Dear colleague,

The two resonances that you obtain by coupling one electronic excitation of angular frequency $\omega_0$ to one resonator mode of angular frequency $\omega_c$ follow from a $2\times2$ eigenvalue problem, the polaritonic Casida equation. I derive it here from the linear response of time-dependent density functional theory and then apply it to the cyclotron resonance of a two-dimensional electron gas. I use SI units and write the electron charge as $-e$. Time dependence is $e^{-i\omega t}$, with $\omega$ approaching the real axis from above. Please note that the index in $\omega_c$ stands for the cavity; the cyclotron frequency will be $\omega_0$.

\paragraph{Premises.}
\begin{enumerate}
\item The electrons are nonrelativistic and have mass $m$. They feel a static vector potential $\mathbf A_0$ and a potential energy $U$, which contains their mutual interaction and is the same with and without the mode. The system starts in a ground state, and I keep the first order in the probe.
\item The resonator has one lossless, linearly polarized mode in a medium of constant relative permittivity $\epsilon$. The mode field is uniform over the electrons.
\item A Kohn--Sham system reproduces the electron density. The mode enters it through its mean field, so the electron--photon exchange-correlation potential is set to zero. The electronic Hartree-exchange-correlation functional is that of the uncoupled electrons.
\item In the uncoupled electron system, one excitation, of frequency $\omega_0>0$, carries the whole dipole strength along the polarization of the mode.
\end{enumerate}

\paragraph{The Hamiltonian.}
Let $V$ be the mode volume and $\mathbf e$ the unit polarization vector. I write the vector potential of the mode at the electrons as $\boldsymbol\lambda\hat Q$, with
\begin{equation}
\boldsymbol\lambda=\frac{\mathbf e}{\sqrt{\epsilon_0\epsilon V}} .
\end{equation}
With this normalization the mode is an oscillator of unit mass, with $[\hat Q,\hat P]=i\hbar$, and minimal coupling gives
\begin{equation}\label{eq:minimal}
\hat H'=\sum_i\frac{\bigl(\hat{\mathbf p}_i+e\mathbf A_0(\mathbf r_i)+e\boldsymbol\lambda\hat Q\bigr)^2}{2m}+U+\frac12\bigl(\hat P^2+\omega_c^2\hat Q^2\bigr).
\end{equation}
To express the coupling through the density operator $\hat n(\mathbf r)$, I introduce the total dipole projected on $\boldsymbol\lambda$,
\begin{equation}
\hat d=\int u(\mathbf r)\,\hat n(\mathbf r)\,d\mathbf r,\qquad u(\mathbf r)=-e\,\boldsymbol\lambda\cdot\mathbf r ,
\end{equation}
and form $\hat H=\hat S\hat H'\hat S^\dagger$ with the unitary operator $\hat S=\exp(-i\hat Q\hat d/\hbar)$. This shifts $\hat{\mathbf p}_i$ to $\hat{\mathbf p}_i-e\boldsymbol\lambda\hat Q$ and $\hat P$ to $\hat P+\hat d$. In the variables $\hat q=-\hat P/\omega_c$ and $\hat p=\omega_c\hat Q$, which obey $[\hat q,\hat p]=i\hbar$, the result is
\begin{equation}\label{eq:H}
\hat H=\hat H_m+\frac12\hat p^2+\frac12\bigl(\omega_c\hat q-\hat d\bigr)^2 ,
\end{equation}
where $\hat H_m$ is the Hamiltonian of the uncoupled electrons. Expanding the square gives the bilinear coupling $-\omega_c\hat q\hat d$ and the dipole self-energy $\hat d^2/2$. Your probe is a uniform electric field along $\mathbf e$ acting on the electrons, which I represent by an added term $F(t)\hat d$.

\paragraph{The photon kernel.}
The Heisenberg equations of the mode are $\dot{\hat q}=\hat p$ and $\dot{\hat p}=-\omega_c(\omega_c\hat q-\hat d)$. They are linear, so the expectation values $q$ and $d$ satisfy
\begin{equation}\label{eq:mode}
\ddot q+\omega_c^2q=\omega_c d .
\end{equation}
For the electrons, premise 3 tells us to linearize $-\omega_c\hat q\hat d+\hat d^2/2$ about these expectation values. The part that acts on the electrons is $(d-\omega_cq)\hat d$, which is the one-electron potential
\begin{equation}\label{eq:vph}
v_{\rm ph}(\mathbf r,t)=u(\mathbf r)\,\bigl[d(t)-\omega_cq(t)\bigr].
\end{equation}
In a stationary state Eq.~\eqref{eq:mode} gives $\omega_cq=d$, so $v_{\rm ph}$ vanishes. The Kohn--Sham ground state about which we expand is therefore that of the uncoupled electrons.

For small deviations at frequency $\omega$, Eq.~\eqref{eq:mode} gives $\delta q=\omega_c\,\delta d/(\omega_c^2-\omega^2)$. Inserting this in Eq.~\eqref{eq:vph} and using $\delta d=\int u\,\delta n\,d\mathbf r$, I obtain the photon kernel, the derivative of $v_{\rm ph}$ with respect to the density:
\begin{equation}\label{eq:kernel}
f_{\rm ph}(\mathbf r,\mathbf r',\omega)=u(\mathbf r)K(\omega)u(\mathbf r'),\qquad
K(\omega)=1+\frac{\omega_c^2}{\omega^2-\omega_c^2}=\frac{\omega^2}{\omega^2-\omega_c^2}.
\end{equation}
The constant $1$ comes from the self-energy and the pole from the bilinear coupling. At $\omega=0$ the two cancel.

\paragraph{The response of the coupled system.}
The Kohn--Sham electrons respond, through their response function $\chi_s$, to the sum of the probe potential and the induced potentials. With spatial integrations implied,
\begin{equation}
\delta n=\chi_s\bigl(uF+f_{\rm Hxc}\,\delta n+f_{\rm ph}\,\delta n\bigr),
\end{equation}
where $f_{\rm Hxc}$ is the electronic Hartree-exchange-correlation kernel. The interacting electrons without the mode have the response function $\chi_m=(1-\chi_sf_{\rm Hxc})^{-1}\chi_s$. Moving the $f_{\rm Hxc}$ term to the left therefore gives $\delta n=\chi_m(uF+f_{\rm ph}\delta n)$. Because the kernel \eqref{eq:kernel} is a product, multiplying by $u$ and integrating leaves a scalar equation,
\begin{equation}\label{eq:dyson}
\delta d=\chi_0(\omega)\bigl[F+K(\omega)\,\delta d\bigr],\qquad
\chi_0=\iint u(\mathbf r)\chi_m(\mathbf r,\mathbf r',\omega)u(\mathbf r')\,d\mathbf r\,d\mathbf r' .
\end{equation}

Kubo's formula expresses $\chi_0$ through the eigenstates $|k\rangle$ of $\hat H_m$ and their excitation energies $\hbar\Omega_k$. For $t>0$,
\begin{equation}\label{eq:kubo}
\chi_0(t)=-\frac{i}{\hbar}\langle0|[\hat d(t),\hat d(0)]|0\rangle
=-\frac{2}{\hbar}\sum_k|\langle k|\hat d|0\rangle|^2\sin\Omega_kt .
\end{equation}
By premise 4 one term remains, with $\Omega_1=\omega_0$; this frequency already includes the electron--electron interaction. I write its strength as
\begin{equation}\label{eq:strength}
|\langle1|\hat d|0\rangle|^2=N(\boldsymbol\lambda\cdot\boldsymbol\mu)^2 ,
\end{equation}
which defines the real transition dipole $\boldsymbol\mu$ along $\mathbf e$ for each of $N$ identical emitters. For independent emitters, $|1\rangle$ is the symmetric superposition of their single excitations, and $N$ equal amplitudes with weight $1/\sqrt N$ give the factor $\sqrt N$ in the matrix element. The Fourier transform of $\sin\omega_0t$ over $t>0$ is $\omega_0/(\omega_0^2-\omega^2)$, so
\begin{equation}\label{eq:L}
\chi_0(\omega)=\frac{L^2}{\omega^2-\omega_0^2},\qquad
L^2=\frac{2\omega_0N(\boldsymbol\lambda\cdot\boldsymbol\mu)^2}{\hbar}.
\end{equation}
The coupling strength $L$ is an angular frequency, and I take $L>0$. Solving Eq.~\eqref{eq:dyson} now gives
\begin{equation}\label{eq:chi}
\frac{\delta d}{F}=\frac{1}{\chi_0^{-1}-K}=\frac{L^2(\omega^2-\omega_c^2)}{\Delta(\omega)},\qquad
\Delta(\omega)=(\omega^2-\omega_0^2)(\omega^2-\omega_c^2)-L^2\omega^2 .
\end{equation}
Since $\Delta(\omega_c)=-L^2\omega_c^2\neq0$, the numerator cancels no zero of $\Delta$. The resonances are thus the positive roots of
\begin{equation}\label{eq:quartic}
\boxed{\;\omega^4-\omega^2\bigl(\omega_0^2+\omega_c^2+L^2\bigr)+\omega_0^2\omega_c^2=0\;}
\end{equation}
under premises 1 to 4, with no restriction on the size of $L$.

\paragraph{The Casida form.}
If you keep $\delta q$ instead of eliminating it, Eqs.~\eqref{eq:mode}, \eqref{eq:vph} and \eqref{eq:L} read, for $F=0$,
\begin{equation}
(\omega^2-\omega_0^2)\,\delta d=L^2(\delta d-\omega_c\,\delta q),\qquad
(\omega^2-\omega_c^2)\,\delta q=-\omega_c\,\delta d .
\end{equation}
In terms of the vector $\xi=(\delta d/L,\ \delta q)^T$ this is the polaritonic Casida equation,
\begin{equation}\label{eq:casida}
M\xi=\omega^2\xi,\qquad
M=\begin{pmatrix}\omega_0^2+L^2&-L\omega_c\\-L\omega_c&\omega_c^2\end{pmatrix}.
\end{equation}
Its characteristic polynomial $\det(\omega^2-M)$ equals $\Delta(\omega)$.

\paragraph{Stability.}
The matrix $M$ is real and symmetric, and for any real nonzero $\xi$
\begin{equation}
\xi^TM\xi=\omega_0^2\xi_1^2+(L\xi_1-\omega_c\xi_2)^2>0 .
\end{equation}
Both eigenvalues are therefore positive, and we may call their positive square roots $\omega_+$ and $\omega_-$, with $\omega_+\ge\omega_-$. No mode goes soft, that is, reaches zero frequency, at any finite coupling. You can trace this to the self-energy, which supplies the $L^2$ in the upper left entry of $M$. Without that term the determinant would be $\omega_c^2(\omega_0^2-L^2)$, and one eigenvalue would pass through zero at $L=\omega_0$.

\paragraph{Product rule and splitting.}
The determinant and the trace of $M$ give
\begin{equation}\label{eq:product}
\omega_+\omega_-=\omega_0\omega_c,\qquad
\omega_+^2+\omega_-^2=\omega_0^2+\omega_c^2+L^2 .
\end{equation}
The product of the two frequencies is independent of the coupling. Adding twice the first relation to the second, or subtracting it, yields
\begin{equation}\label{eq:split}
(\omega_+\pm\omega_-)^2=(\omega_0\pm\omega_c)^2+L^2 ,
\end{equation}
and hence
\begin{equation}\label{eq:roots}
\omega_\pm=\frac12\Bigl[\sqrt{(\omega_0+\omega_c)^2+L^2}\pm\sqrt{(\omega_0-\omega_c)^2+L^2}\Bigr].
\end{equation}
As $L\to\infty$ we have $\omega_+/L\to1$, so the product rule makes the lower frequency fall as $\omega_0\omega_c/L$ while staying positive.

To connect $L$ with the coupling per photon, write $\hat q=\sqrt{\hbar/2\omega_c}\,(\hat a+\hat a^\dagger)$. I define $\hbar g$ as the modulus of the matrix element of $-\omega_c\hat q\hat d$ between the electronic ground state with one quantum in this oscillator and the excited state with none. Equations~\eqref{eq:strength} and \eqref{eq:L} then give
\begin{equation}\label{eq:g}
g=\sqrt{\frac{N\omega_c}{2\hbar}}\;|\boldsymbol\lambda\cdot\boldsymbol\mu|,\qquad
L=2g\sqrt{\frac{\omega_0}{\omega_c}} .
\end{equation}
At resonance, $\omega_0=\omega_c$, Eq.~\eqref{eq:roots} becomes
\begin{equation}\label{eq:res}
\omega_\pm=\sqrt{\omega_c^2+g^2}\pm g,\qquad \omega_+-\omega_-=L=2g .
\end{equation}
The splitting equals $2g$ without any expansion in $g/\omega_c$, and the midpoint of the doublet lies above $\omega_c$.

\paragraph{Cyclotron resonance.}
Now take $N$ electrons in the $xy$ plane, in a parabolic band of effective mass $m$, with a magnetic field $B>0$ along $z$ and the mode polarized along $x$. I assume translational invariance in the plane, so that $U$ depends on the electron positions through their differences. Define
\begin{equation}
\hat X=\sum_i x_i,\qquad
\hat{\boldsymbol\Pi}=\sum_i\bigl(\hat{\mathbf p}_i+e\mathbf A_0(\mathbf r_i)\bigr),\qquad
\omega_0=\frac{eB}{m},
\end{equation}
so that $\hat d=-e\lambda\hat X$ with $\lambda=|\boldsymbol\lambda|$, and $[\hat\Pi_x,\hat\Pi_y]=-i\hbar NeB$. Both $\hat X$ and $\hat{\boldsymbol\Pi}$ commute with $U$. The Heisenberg equations of the Hamiltonian \eqref{eq:H} are therefore
\begin{equation}\label{eq:eom}
\dot{\hat X}=\frac{\hat\Pi_x}{m},\qquad
\dot{\hat\Pi}_x=-\omega_0\hat\Pi_y+Ne\lambda(\hat d-\omega_c\hat q),\qquad
\dot{\hat\Pi}_y=\omega_0\hat\Pi_x .
\end{equation}
The first and third show that the guiding-centre coordinate $\hat X_0=\hat X-\hat\Pi_y/(m\omega_0)$ is conserved at any coupling.

To verify premise 4, switch off the coupling and introduce $\hat b=(\hat\Pi_x-i\hat\Pi_y)/\sqrt{2\hbar NeB}$. It obeys $[\hat b,\hat b^\dagger]=1$ and, by Eq.~\eqref{eq:eom}, $\dot{\hat b}=-i\omega_0\hat b$. Thus $\hat b$ lowers the energy by $\hbar\omega_0$ and annihilates a ground state, while $|1\rangle=\hat b^\dagger|0\rangle$ lies $\hbar\omega_0$ above it whatever the interaction; this is Kohn's theorem. With the magnetic length $\ell=\sqrt{\hbar/eB}$,
\begin{equation}
\hat X=\hat X_0+i\ell\sqrt{N/2}\,\bigl(\hat b-\hat b^\dagger\bigr).
\end{equation}
The conserved $\hat X_0$ connects states of equal energy, which contribute nothing to Eq.~\eqref{eq:kubo}. The state $|1\rangle$ therefore carries the whole dipole strength, and comparison with Eq.~\eqref{eq:strength} gives $\mu=e\ell/\sqrt2$. I write $N/V=n_s/z_{\rm eff}$, where $n_s$ is the sheet density and $z_{\rm eff}$ the mode volume per unit area of the gas. Equation~\eqref{eq:L} then becomes
\begin{equation}\label{eq:Lgas}
L^2=\frac{Ne^2\lambda^2}{m}=\frac{n_se^2}{\epsilon_0\epsilon\,m\,z_{\rm eff}},
\end{equation}
in which the magnetic field has cancelled.

For this gas we can also dispense with premise 3. Differentiating the first of Eqs.~\eqref{eq:eom} and substituting $\hat\Pi_y=m\omega_0(\hat X-\hat X_0)$ in the second gives the operator equation
\begin{equation}
\ddot{\hat d}=-\omega_0^2(\hat d-\hat d_0)-L^2(\hat d-\omega_c\hat q),\qquad \hat d_0=-e\lambda\hat X_0 .
\end{equation}
Together with the operator form of Eq.~\eqref{eq:mode}, it says that the pair $\hat\xi=\bigl((\hat d-\hat d_0)/L,\ \hat q-\hat d_0/\omega_c\bigr)^T$ obeys $\ddot{\hat\xi}=-M\hat\xi$, with the matrix of Eq.~\eqref{eq:casida}. For cyclotron resonance, Eq.~\eqref{eq:quartic} thus follows from premises 1 and 2 and translational invariance, without a mean-field step.

Two consequences follow for a field sweep at fixed density. Since $L$ does not depend on $B$, Eq.~\eqref{eq:split} shows that the splitting is smallest at $\omega_0=\omega_c$, where it equals $L$. Moreover, $\Delta$ takes the value $-L^2\omega_c^2$ at $\omega_c$ and the value $-L^2\omega_0^2$ at $\sqrt{\omega_c^2+L^2}$. A positive frequency at which $\Delta$ is negative lies between the two roots, so at every field
\begin{equation}\label{eq:window}
\omega_-<\omega_c<\sqrt{\omega_c^2+L^2}<\omega_+ .
\end{equation}
Neither branch enters the window between the two inner frequencies.

\paragraph{A numerical illustration.}
For a model quantum well I assume $m=0.07\,m_e$, with $m_e$ the free-electron mass, $\epsilon=13$, $n_s=3 \times 10^{11}\,\mathrm{cm^{-2}}$ and $z_{\rm eff}=10\,\mu\mathrm m$; the results below belong to this model. I quote ordinary frequencies $\nu=\omega/2\pi$ and set your resonator at $\nu_c=0.5$~THz.

Resonance occurs at $B=m\omega_c/e=1.25$~T. There $\ell=22.9$~nm and $\mu/e=16.2$~nm, so Eq.~\eqref{eq:g} gives $g/2\pi=81.5$~GHz, or $g/\omega_c=0.163$. Equation~\eqref{eq:Lgas} gives twice this frequency, $L/2\pi=163$~GHz. From Eq.~\eqref{eq:roots} you obtain the following frequencies, all in THz; the third row is the resonance.
\begin{center}
\begin{tabular}{ccccc}
\hline
$B$ (T) & $\nu_0$ & $\nu_-$ & $\nu_+$ & $\nu_+-\nu_-$\\
\hline
0.50 & 0.200 & 0.189 & 0.530 & 0.341\\
1.00 & 0.400 & 0.362 & 0.553 & 0.191\\
1.25 & 0.500 & 0.425 & 0.588 & 0.163\\
2.00 & 0.800 & 0.484 & 0.826 & 0.341\\
\hline
\end{tabular}
\end{center}
By Eq.~\eqref{eq:window}, your sweep meets no resonance between $0.500$ and $0.526$~THz. At the resonant field the arithmetic mean of the two lines lies $6.6$~GHz above the bare resonator, while their geometric mean, by Eq.~\eqref{eq:product}, returns its frequency of $0.500$~THz.

The two branches avoid each other where the bare cyclotron line crosses $\nu_c$, and they come closest at $B=1.25$~T, as you can see in the plot of Eq.~\eqref{eq:roots} against the field at fixed $\nu_c=0.5$~THz and $L/2\pi=163$~GHz. The horizontal lines bound the empty window of Eq.~\eqref{eq:window}: the upper branch starts from its top edge as $B\to0$, and the lower branch approaches its bottom edge from below at high field.

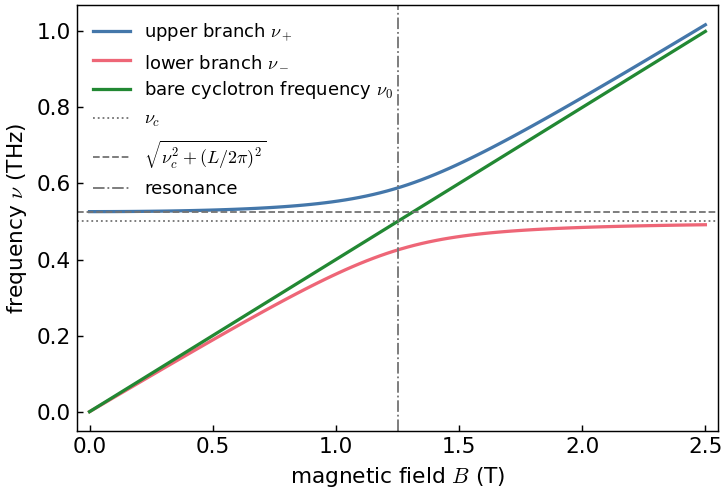

